# Lognormal delay of subthreshold gates

A threshold voltage that varies from transistor to transistor enters the subthreshold current through an exponential. A Gaussian spread in volts therefore becomes a lognormal spread in delay. The six problems below derive the ratio of standard deviation to mean, show why the supply drops out of it, and apply it to FinFET logic at 0.2 V.

**Conventions and premises.** The thermal voltage is $\phi=kT/q$, and $V$ is the supply. An n-channel transistor with its source at ground discharges a constant load $C$. Its gate steps from 0 to $V$ at time zero, and the opposing p-channel transistor carries no current. With output voltage $v$, the discharge current is

$$I(v)=I_0\,e^{(V-V_T)/(n\phi)}\left(1-e^{-v/\phi}\right).$$

Here $n\ge 1$ is the slope factor and $I_0$ is the current at $V=V_T$ for $v\gg\phi$. The threshold $V_T$ is Gaussian with mean $\mu$ and standard deviation $\sigma$. The quantities $n$, $I_0$, $C$, $\mu$ and $\sigma$ do not depend on $V$, and $n$, $I_0$ and $C$ are the same for all gates. The exponential law is applied at every value of $V_T$; Problem 6 computes how probable a threshold below the supply is.

## Problem 1: From current to delay

The delay $t$ is the time in which the output falls from $V$ to $V/2$. Find it in closed form.

**Solution.** From $C\,dv/dt=-I(v)$,

$$t=\int_{V/2}^{V}\frac{C\,dv}{I(v)}=\frac{C}{I_0}\,e^{(V_T-V)/(n\phi)}\int_{V/2}^{V}\frac{dv}{1-e^{-v/\phi}}.$$

An antiderivative of the last integrand is $\phi\ln(e^{v/\phi}-1)$. The integral is therefore

$$\phi\ln\frac{e^{V/\phi}-1}{e^{V/(2\phi)}-1}=\phi\ln\left(1+e^{V/(2\phi)}\right),$$

because the numerator is a difference of squares. Hence

$$t=\frac{C\phi}{I_0}\,\ln\left(1+e^{V/(2\phi)}\right)e^{(V_T-V)/(n\phi)}.$$

The threshold appears in a single factor, $e^{V_T/(n\phi)}$.

## Problem 2: The distribution of the delay

Find the median, the probability density and the percentiles of $t$.

**Solution.** Write $V_T=\mu+\sigma z$, where $z$ is a standard Gaussian variable, and define

$$u=\frac{\sigma}{n\phi}=\frac{\sigma}{n\,kT/q}.$$

The delay becomes

$$t=t_m e^{uz},\qquad t_m=\frac{C\phi}{I_0}\,\ln\left(1+e^{V/(2\phi)}\right)e^{(\mu-V)/(n\phi)}.$$

Thus $\ln t$ is Gaussian with mean $\ln t_m$ and standard deviation $u$, which is the definition of a lognormal $t$. The exponential increases with $z$, so it carries percentiles of $z$ into percentiles of $t$. The median is $t_m$, and the delay at $z$ standard deviations of threshold is $t_m e^{uz}$.

The probability that the delay lies below $t$ is

$$P(t)=\frac12\left[1+\operatorname{erf}\frac{\ln(t/t_m)}{u\sqrt2}\right].$$

Its derivative is the density

$$p(t)=\frac{1}{t\,u\sqrt{2\pi}}\exp\left[-\frac{\ln^2(t/t_m)}{2u^2}\right].$$

## Problem 3: Mean and standard deviation

Find the ratio of the standard deviation $s_t$ to the mean $\langle t\rangle$.

**Solution.** Completing the square, $kuz-z^2/2=-(z-ku)^2/2+k^2u^2/2$, gives every moment:

$$\langle t^k\rangle=\frac{t_m^k}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{kuz-z^2/2}\,dz=t_m^k\,e^{k^2u^2/2}.$$

The mean is $\langle t\rangle=t_m e^{u^2/2}$, and the variance is

$$s_t^2=t_m^2\left(e^{2u^2}-e^{u^2}\right)=\langle t\rangle^2\left(e^{u^2}-1\right).$$

Therefore

$$\boxed{\frac{s_t}{\langle t\rangle}=\sqrt{e^{u^2}-1}}$$

Since $e^{u^2}-1=u^2+u^4/2+\dots$ has positive terms, the ratio exceeds the linear estimate $u$ for every $u>0$ and approaches it as $u\to0$. Solving for the threshold spread that meets a target ratio $r$ gives

$$\sigma=n\phi\sqrt{\ln(1+r^2)}.$$

## Problem 4: What the supply and the slope do

Show that the supply changes the delay but leaves the ratio unchanged. Then find the effect of a steeper subthreshold slope at fixed $\sigma$.

**Solution.** The supply enters through $t_m$, which multiplies both $\langle t\rangle$ and $s_t$ and cancels in their ratio. The median itself changes with $V$. With $y=e^{V/(2\phi)}$,

$$\phi\,\frac{d\ln t_m}{dV}=\frac{1}{2}\,\frac{y}{(1+y)\ln(1+y)}-\frac1n.$$

For $y>0$, $\ln(1+y)>y/(1+y)$, so the first term is below $1/2$. For $n\le2$ the derivative is negative: raising the supply shortens the median delay, and it shortens the mean and standard deviation by the same factor.

The cancellation survives a threshold that falls with output voltage as $V_T-\lambda v$, provided $\lambda$ is the same for all gates. The added factor $e^{\lambda v/(n\phi)}$ in the current stays inside the integral of Problem 1, and $e^{V_T/(n\phi)}$ still comes out in front.

The slope acts through $u=\sigma/(n\phi)$. A smaller $n$ raises $u$, and $\sqrt{e^{u^2}-1}$ increases with $u$. At equal threshold spread, the steeper device has the larger relative delay spread.

## Problem 5: A path of gates

A path delay is taken as the sum of $N$ gate delays, each with the distribution of Problem 2. The p-channel transistors that drive rising edges are given the same parameters. Find the relative spread for independent thresholds and for one threshold shift common to all gates.

**Solution.** For independent thresholds, means add and variances add:

$$\frac{s_{\text{path}}}{\langle t_{\text{path}}\rangle}=\frac{\sqrt N\,s_t}{N\langle t\rangle}=\sqrt{\frac{e^{u^2}-1}{N}}.$$

For a common shift, every gate has the same $z$ and the path delay is $Nt_m e^{uz}$. The factor $N$ cancels, so the relative spread remains $\sqrt{e^{u^2}-1}$. Path length averages independent variation and leaves common variation untouched.

## Problem 6: FinFET logic at 0.2 V

Consider a model FinFET gate at 300 K and $V=$ 0.2 V. Its assumed parameters are:

| Parameter | Assumed value |
|---|---|
| slope factor $n$ | 1.05 |
| mean threshold $\mu$ | 0.35 V |
| threshold spread $\sigma$ | 20 mV |
| load $C$ | 1 fF |
| current $I_0$ | 300 nA |

Find the delay statistics, the effect of lowering the supply to 0.15 V, the slow-gate timing margin, the spread of a path of 16 gates, and the threshold spread needed for a ratio of 0.5.

**Solution.**

**Subthreshold check.** The supply lies below $\mu-6\sigma$. The probability that a threshold falls below the supply is 3.2 × 10⁻¹⁴.

**Relative spread.** The thermal voltage is 25.9 mV, and the subthreshold swing $n\phi\ln10$ is 62.5 mV per decade. Then $u=$ 0.737, and

$$\frac{s_t}{\langle t\rangle}=\sqrt{e^{u^2}-1}$$

equals 0.849. With an assumed slope factor of 1.5 and the same $\sigma$, the ratio would be 0.552. The near-ideal slope therefore increases the relative spread in this comparison.

The plot below shows the ratio $s_t/\langle t\rangle$ against the threshold spread $\sigma$ at 300 K for the slope factors 1.05 and 1.5, with the linear estimate $u$ for $n=$ 1.05. The steeper device has the larger ratio at every nonzero $\sigma$, and its ratio pulls away from the linear estimate as $\sigma$ grows.

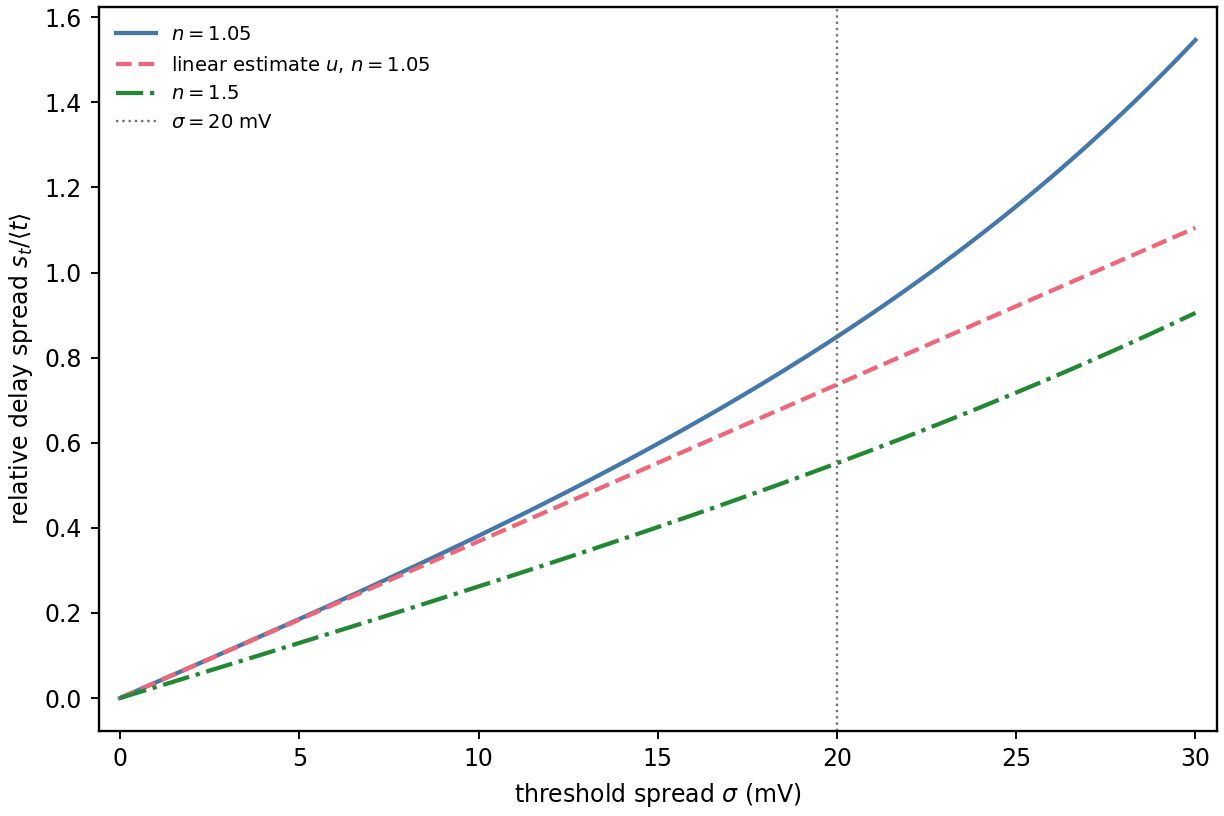

**Supply.** The delays follow from Problems 2 and 3:

| Supply (V) | Median (ns) | Mean (ns) | Standard deviation (ns) | Ratio |
|---|---|---|---|---|
| 0.2 | 84.2 | 110 | 93.7 | 0.849 |
| 0.15 | 403 | 529 | 449 | 0.849 |

Lowering the supply lengthens all three times and leaves the ratio unchanged.

**Timing margin.** A gate whose threshold is three standard deviations above the mean has delay $t_m e^{3u}=$ 767 ns at 0.2 V. The probability of a longer delay is 0.00135. A Gaussian delay with the same mean and standard deviation would reach that probability at $\langle t\rangle+3s_t=$ 392 ns. The Gaussian margin is too short here, by a factor of 1.96. The slow-gate limit should be set from the percentile $t_m e^{uz}$.

**Path.** For 16 gates with independent thresholds, the relative spread falls to 0.212. With a common threshold shift it stays at 0.849.

**Design target.** A single-gate ratio of 0.5 requires $\sigma=n\phi\sqrt{\ln(1+r^2)}=$ 12.8 mV. This requirement is the same at both supplies, so the target must be met through $\sigma$, $n$ or $T$, not through a change of supply within the subthreshold model.